For a phonon-limited metal, the high-temperature resistivity slope gives the transport coupling $\lambda_{\rm tr}$. The departure from linearity holds a second parameter, the phonon energy scale, which is labelled nowhere on the plot. Here $\rho_A$ is Allen's variational resistivity, computed for free electrons scattered by one longitudinal Debye branch, without umklapp. The factor $C(\hbar\omega_p)^2$, with $\omega_p$ the plasma frequency, turns both slopes into apparent couplings.

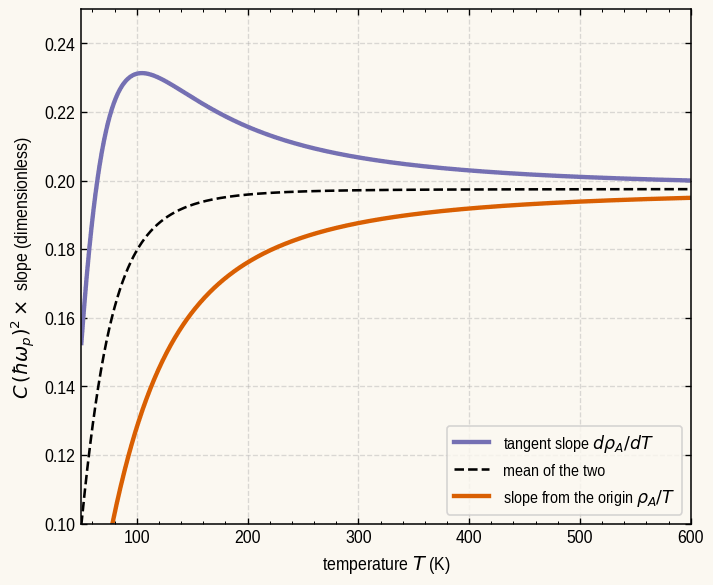

**1. Fix the vertical scale.** Read the height at which the dashed curve runs flat. That is $\lambda_{\rm tr}$. The dashed curve settles long before the solid ones because their leading corrections are equal and opposite: $\rho_A/T$ has a relative correction $-\langle\Omega^2\rangle/12T^2$, so $\rho_A$ has a $1/T$ term, whose sign flips on differentiation. Here $\Omega$ is the phonon energy in kelvin, and the average is weighted by the transport coupling.

**2. Measure the opening.** The same antisymmetry makes the vertical gap between the solid curves a thermometer for the phonons:

$$\frac{\text{gap}}{\lambda_{\rm tr}}\simeq\frac{\langle\Omega^2\rangle}{6T^2}.$$

At 300 K the gap is about 0.019. Divided by your plateau height, this gives about 0.096, so

$$\Omega_{\rm rms}\simeq 300\sqrt{6\times0.096}\approx 228\ \text{K}.$$

The next term in the expansion narrows the gap by about 7% at this temperature. Correcting for it raises the estimate to about 236 K. Going further right reduces this bias, but the shrinking gap becomes harder to read.

**3. Check it at the cold end.** Follow the blue-violet curve leftward over its maximum and down to the plateau height. For a single phonon mode, this crossing lies at $T=0.262\,\Omega$. Divide your crossing temperature by 0.262: the equivalent mode comes out near 240 K, close to the value from the gap, though the reading comes from the opposite end of the curve.

**4. Convert to a cutoff only with a spectrum in hand.** For this Debye branch the transport spectral function grows as $\Omega^4$, so $\langle\Omega^2\rangle=\tfrac23\Theta_D^2$ and

$$\Theta_D\approx 236\sqrt{3/2}\approx 289\ \text{K},$$

against 290 K in the model. The leading-order gap alone cannot distinguish this branch from a single mode at $\Omega_{\rm rms}$. The strong weighting towards high frequencies also explains why the single-mode check works so well.

**Using it on data.** Subtract the residual resistivity and correct the remainder to constant volume before forming either slope. A leftover residual shifts the orange curve; thermal expansion adds a gap of its own that grows with $T$ and can rival the 10% signal at 300 K. Prefer step 2 to step 3: $\rho_A$ is an upper bound on the Boltzmann resistivity, only 0.17% above the full solution at 300 K in this model, but several percent off at 75 K. Even at 300 K the slopes are more sensitive: the full solution has a gap of 0.0202, which raises the inferred phonon energy by about 3%.